# Blackbody radiation in a finite conducting box

**Student:** The law $U=aVT^4$ comes from replacing a sum over modes by an integral. A finite box has discrete modes and a lowest one, so why should I trust that replacement?

**Lecturer:** We can do the sum and find the difference, starting from three premises. The cavity is an empty rectangular box with sides $L_x\ge L_y\ge L_z$, volume $V$ and side sum $\Lambda=L_x+L_y+L_z$. Its walls conduct perfectly at every frequency. The field is in equilibrium at temperature $T$ with zero chemical potential.

Let $U$ be the energy above the ground state, and define the thermal length $\lambda=\hbar c/k_BT$. The Bose–Einstein law gives a mode of wavenumber $k$ the mean energy

$$\varepsilon(k)=\frac{\hbar ck}{e^{\lambda k}-1},\tag{1}$$

and $U$ is the sum of $\varepsilon$ over the modes. We define $\varepsilon(0)$ as the limit, $k_BT$.

## Counting the modes

**Student:** So I give each wave vector two polarisations and add.

**Lecturer:** That miscounts the wave vectors with a vanishing component. Each Cartesian component of $\mathbf E$ obeys the Helmholtz equation. On a wall the tangential components vanish, and $\nabla\cdot\mathbf E=0$ then makes the normal derivative of the normal component vanish. With the origin at a corner, separation of variables gives

$$\begin{aligned}E_x&=C_x\cos k_xx\,\sin k_yy\,\sin k_zz,\\E_y&=C_y\sin k_xx\,\cos k_yy\,\sin k_zz,\\E_z&=C_z\sin k_xx\,\sin k_yy\,\cos k_zz,\end{aligned}\tag{2}$$

with $k_i=\pi n_i/L_i$ and $n_i=0,1,2,\dots$ Zero divergence requires $\mathbf k\cdot\mathbf C=0$.

If no index vanishes, this leaves two independent amplitudes. If a single index vanishes, say $n_z$, then $E_x=E_y=0$ and $E_z$ gives one mode. If two or three vanish, there is no field.

For any function $f(k)$ whose sums converge absolutely, these weights are collected in

$$\sum_{\text{modes}}f=\frac14\sum_{\mathbf n\in\mathbb Z^3}f(|\mathbf k|)-\frac14\sum_{i}\sum_{n\in\mathbb Z}f\!\left(\frac{\pi|n|}{L_i}\right)+\frac12f(0).\tag{3}$$

**Student:** You have let the indices go negative. That must overcount.

**Lecturer:** The factor $1/4$ compensates. A point with no zero index has eight sign copies and gets weight 2. A point with one zero has four copies and gets weight 1. A point on an axis gets $2/4-2/4=0$, and the origin gets $1/4-3/4+1/2=0$.

Now take $f=1$ for wavenumbers up to $k$ and $f=0$ beyond, and define the smoothed count by replacing each lattice sum with an integral. The first sum becomes the volume $4\pi k^3/3$ divided by the cell volume $\pi^3/V$. Each axis sum becomes the length $2k$ divided by the spacing $\pi/L_i$. Hence

$$\bar N(k)=\frac{Vk^3}{3\pi^2}-\frac{\Lambda k}{2\pi}+\frac12.\tag{4}$$

**Student:** A term proportional to the wall area should come before one proportional to length. You have lost it.

**Lecturer:** It cancels. A sum over $n\ge1$ is half the sum over all integers minus half the $n=0$ term. For the modes with no zero index, this subtraction along $z$ removes half a layer for each of two polarisations, a layer holding $L_xL_yk^2/4\pi$ points to leading order. The modes with $n_z=0$ supply one whole layer. The same happens along $x$ and $y$, which is why (3) contains no sum over a plane.

## The smoothed energy

**Student:** And the $1/2$? You just showed that there is no mode at $k=0$.

**Lecturer:** That term cancels the weight which the lattice sums give to the origin, so it has to stay when they are smoothed. With $f=\varepsilon$, the same replacement gives

$$\bar U=\int_0^\infty\left(\frac{Vk^2}{\pi^2}-\frac{\Lambda}{2\pi}\right)\varepsilon(k)\,dk+\frac12\varepsilon(0).$$

Substitute $x=\lambda k$ and expand $1/(e^x-1)=\sum_{j\ge1}e^{-jx}$. Integration term by term gives $\int_0^\infty x^s\,dx/(e^x-1)=s!\,\zeta(s+1)$, which is $\pi^2/6$, $2\zeta(3)$ and $\pi^4/15$ for $s=1,2,3$. Therefore

$$\bar U=aVT^4-\frac{\pi\Lambda(k_BT)^2}{12\hbar c}+\frac{k_BT}{2},\qquad a=\frac{\pi^2k_B^4}{15\hbar^3c^3}.\tag{5}$$

## What smoothing leaves out

**Student:** You have still replaced sums by integrals. The error could be larger than the corrections you kept.

**Lecturer:** Poisson's summation formula gives that error. It applies because $\varepsilon$ is continuous and decays exponentially, and because its Fourier transforms, found below, decay as $r^{-2}$ in one dimension and $r^{-4}$ in three. After the angular integration these transforms are

$$g_1(r)=\frac1\pi\int_0^\infty\varepsilon\cos kr\,dk,\qquad g_3(r)=\frac1{2\pi^2r}\int_0^\infty k\,\varepsilon\sin kr\,dk=-\frac{g_1'(r)}{2\pi r}.$$

The formula turns an axis sum into $2L_i\sum_mg_1(2|m|L_i)$ and the three-dimensional sum into $\Omega\sum_{\mathbf m}g_3(r_{\mathbf m})$, where $\Omega=(2L_x)(2L_y)(2L_z)$ is eight times the volume $V$, and

$$r_{\mathbf m}=2\sqrt{m_x^2L_x^2+m_y^2L_y^2+m_z^2L_z^2}.$$

So (3) becomes

$$U=\frac{\Omega}{4}\sum_{\mathbf m\in\mathbb Z^3}g_3(r_{\mathbf m})-\frac12\sum_iL_i\sum_{m\in\mathbb Z}g_1(2|m|L_i)+\frac{k_BT}{2}.\tag{6}$$

The terms with $r=0$, together with $k_BT/2$, are $\bar U$. For the others, use the geometric expansion again and then the partial fractions of the hyperbolic cotangent:

$$\int_0^\infty\frac{\sin kr\,dk}{e^{\lambda k}-1}=\sum_{j\ge1}\frac{r}{r^2+j^2\lambda^2}=\frac{\pi}{2\lambda}\coth\frac{\pi r}{\lambda}-\frac1{2r}.$$

One derivative with respect to $r$ gives $g_1$, and a second gives $g_3$:

$$g_1=\frac{\hbar c}{2\pi}\left[\frac1{r^2}-\frac{\pi^2}{\lambda^2\sinh^2(\pi r/\lambda)}\right],\qquad g_3=\frac{\hbar c}{2\pi^2}\left[\frac1{r^4}-\frac{\pi^3\cosh(\pi r/\lambda)}{\lambda^3r\sinh^3(\pi r/\lambda)}\right].$$

Insert these in (6), separate the powers of $r$ from the hyperbolic parts, and use $\sum_{m\ge1}m^{-2}=\pi^2/6$. With a prime excluding the origin, the result at any temperature is

$$U=\bar U+U_0+R,\tag{7}$$

$$U_0=\frac{\hbar cV}{\pi^2}{\sum_{\mathbf m}}'\frac1{r_{\mathbf m}^4}-\frac{\pi\hbar c}{48}\sum_i\frac1{L_i},$$

$$R=-\frac{\pi\hbar cV}{\lambda^3}{\sum_{\mathbf m}}'\frac{\cosh(\pi r_{\mathbf m}/\lambda)}{r_{\mathbf m}\sinh^3(\pi r_{\mathbf m}/\lambda)}+\frac{\pi\hbar c}{2\lambda^2}\sum_i\sum_{m\ge1}\frac{L_i}{\sinh^2(2\pi mL_i/\lambda)}.$$

**Student:** Then (5) is incomplete, because $U_0$ does not decay on heating.

**Lecturer:** It is a constant, fixed by the box, and it drops out of the heat capacity. The smallest nonzero $r_{\mathbf m}$ is $2L_z$, so $R$ decays as $e^{-4\pi L_z/\lambda}$ times a power of $T$. Thus for $L_zk_BT\gg\hbar c$, a condition on the *shortest* side, (5) contains every term that grows with $T$, and $\bar U+U_0$ gives $U$ up to an exponentially small remainder.

## Below the lowest mode

**Student:** But $U$ must vanish at $T=0$, and $\bar U+U_0$ tends to $U_0$.

**Lecturer:** There $R$ cancels it, as the mode sum shows directly. A mode needs two nonzero indices, so the lowest is $(1,1,0)$, with $k_1=\pi(L_x^{-2}+L_y^{-2})^{1/2}$. It is nondegenerate if $L_y>L_z$. From (1),

$$Ue^{\lambda k_1}=\sum_{\text{modes}}\frac{\hbar ck\,e^{-\lambda(k-k_1)}}{1-e^{-\lambda k}}.$$

Every term decreases as $\lambda$ grows, and those with $k>k_1$ tend to zero. Dominated convergence then gives

$$U\simeq\hbar ck_1e^{-\hbar ck_1/k_BT}\qquad(T\to0).\tag{8}$$

## The flat box

**Student:** A flat box escapes both limits. Its thickness $d=L_z$ can be far below $\lambda$ while its other sides are far above.

**Lecturer:** Then sum layer by layer in $n_z$. Let $A=L_xL_y$, and let $L_x$ and $L_y$ grow at fixed $d$ and $\lambda$. Each layer becomes an integral with density $Ak/2\pi$ per polarisation, starting at $k=\pi n_z/d$. The layer $n_z=0$ has one polarisation and the others have two, so

$$\frac UA\to\frac{\hbar c}{\pi\lambda^3}\left[\zeta(3)+\sum_{n\ge1}\int_{n\pi\lambda/d}^\infty\frac{x^2\,dx}{e^x-1}\right].\tag{9}$$

For $d\ll\lambda$ the sum is suppressed by $e^{-\pi\lambda/d}$, leaving $U\propto T^3$. For $d\gg\lambda$ the sum over $n$ becomes an integral. Exchanging the order of integration turns it into $(d/\pi\lambda)\,\pi^4/15$, which restores $aVT^4$. The two leading laws are equal at

$$T_\times=\frac{15\,\zeta(3)}{\pi^3}\,\frac{\hbar c}{k_Bd}.\tag{10}$$

**Student:** Do the corrections in (5) carry over to the $T^3$ range?

**Lecturer:** They have to be recounted for the layer $n_z=0$. Its sum over $n_x,n_y\ge1$ is one quarter of the following: the full plane sum, minus the two axis sums, plus the origin. Smoothing gives $\bar N_2=Ak^2/4\pi-(L_x+L_y)k/2\pi+1/4$, and the same integrals as before give, for $d\ll\lambda\ll L_y$,

$$\bar U_2=\frac{\zeta(3)A(k_BT)^3}{\pi\hbar^2c^2}-\frac{\pi(L_x+L_y)(k_BT)^2}{12\hbar c}+\frac{k_BT}{4}.\tag{11}$$

## A numerical illustration

**Lecturer:** Take a flat niobium box with a square base of side $L$ = 100 mm and thickness $d$ = 0.5 mm. We assume perfectly conducting walls, so no property of niobium enters and the numbers belong to the model. The lowest mode corresponds to $\hbar ck_1/k_B$ = 0.102 K, and $T_\times$ = 2.66 K.

**Student:** You still need $U_0$, and its lattice sum converges slowly.

**Lecturer:** Sum over $m_z$ first, with $\rho=L(m_x^2+m_y^2)^{1/2}$. The column $\rho=0$ follows from $\zeta(4)=\pi^4/90$. For the other columns Poisson's formula gives

$$\sum_{m_z}\frac1{(\rho^2+m_z^2d^2)^2}=\frac{\pi}{2d\rho^3}\left[1+2\sum_{j\ge1}\left(1+\frac{2\pi j\rho}{d}\right)e^{-2\pi j\rho/d}\right].$$

Since $\rho/d$ is at least 200, we drop the exponentials and obtain

$$U_0=\hbar c\left[\frac{\pi^2L^2}{720d^3}-\frac{\pi}{48d}+\frac1L\left(\frac{Z}{32\pi}-\frac{\pi}{24}\right)\right].$$

Here $Z={\sum}'(m_x^2+m_y^2)^{-3/2}$. Jacobi's two-square theorem gives $Z=4\zeta(3/2)\beta(3/2)$ = 9.034, with $\beta$ the Dirichlet beta function, so $U_0$ = 3.47 × 10⁻²⁰ J.

In $R$ we keep the terms along $z$. The others carry a factor $e^{-4\pi L/\lambda}$, which is at most 1.5 × 10⁻²⁴ in the table. Equation (7) then gives $U$, and the ratios compare each approximation with it.

| $T$ (K) | $U$ (J) | $aVT^4/U$ | $\bar U/U$ | $(\bar U+U_0)/U$ | $\bar U_2/U$ |
|---|---|---|---|---|---|
| 0.1 | 7.25 × 10⁻²⁴ | 0.05218 | −0.2891 | 4781 | 1.002 |
| 0.5 | 1.18 × 10⁻²¹ | 0.2000 | 0.1360 | 29.46 | 1.000 |
| 1 | 9.76 × 10⁻²¹ | 0.3874 | 0.3557 | 3.906 | 0.9999 |
| 2 | 8.28 × 10⁻²⁰ | 0.7311 | 0.7160 | 1.135 | 0.9584 |
| 4 | 9.98 × 10⁻¹⁹ | 0.9707 | 0.9656 | 1.000 | 0.6412 |
| 8 | 1.55 × 10⁻¹⁷ | 0.9991 | 0.9978 | 1.000 | 0.3313 |

**Student:** In the last row $\bar U$ is further from $U$ than the uncorrected $aVT^4$ is.

**Lecturer:** The term in $\Lambda$ subtracts 2.03 × 10⁻²⁰ J there, and $k_BT/2$ adds 5.52 × 10⁻²³ J. The constant $U_0$, whose leading part grows as $L^2/d^3$, exceeds both. Once it is included, the remainder is $|R|$ = 5.0 × 10⁻²⁶ J.

The crossover shows in the slope $\Delta\ln U/\Delta\ln T$. It is 3.96 between 4 and 8 K, close to the three-dimensional value 4, and 3.05 between 0.5 and 1 K, close to the two-dimensional value 3. At 0.005 K, below the lowest mode, the direct mode sum gives 2.05 × 10⁻³³ J. That is 1.00002 times the exponential law (8) and 8.7 × 10⁻⁴ times $aVT^4$.

Compared with the full result (7), the flat-box law $\bar U_2$ holds well below $T_\times$, while $aVT^4$ and $\bar U+U_0$ hold well above it. The figure shows all four against temperature on logarithmic axes for $L$ = 100 mm and $d$ = 0.5 mm, with the slope of $U$ turning from about 3 to 4 near $T_\times$ = 2.66 K. On cooling through the plotted range, $aVT^4$ falls below $U$, whereas $\bar U+U_0$ levels off near the constant $U_0$.

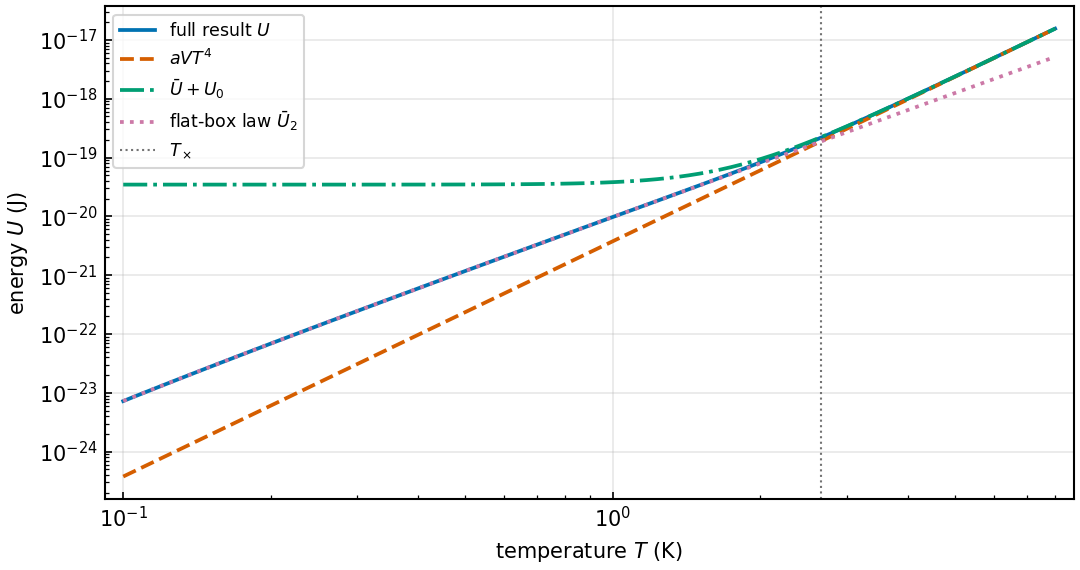

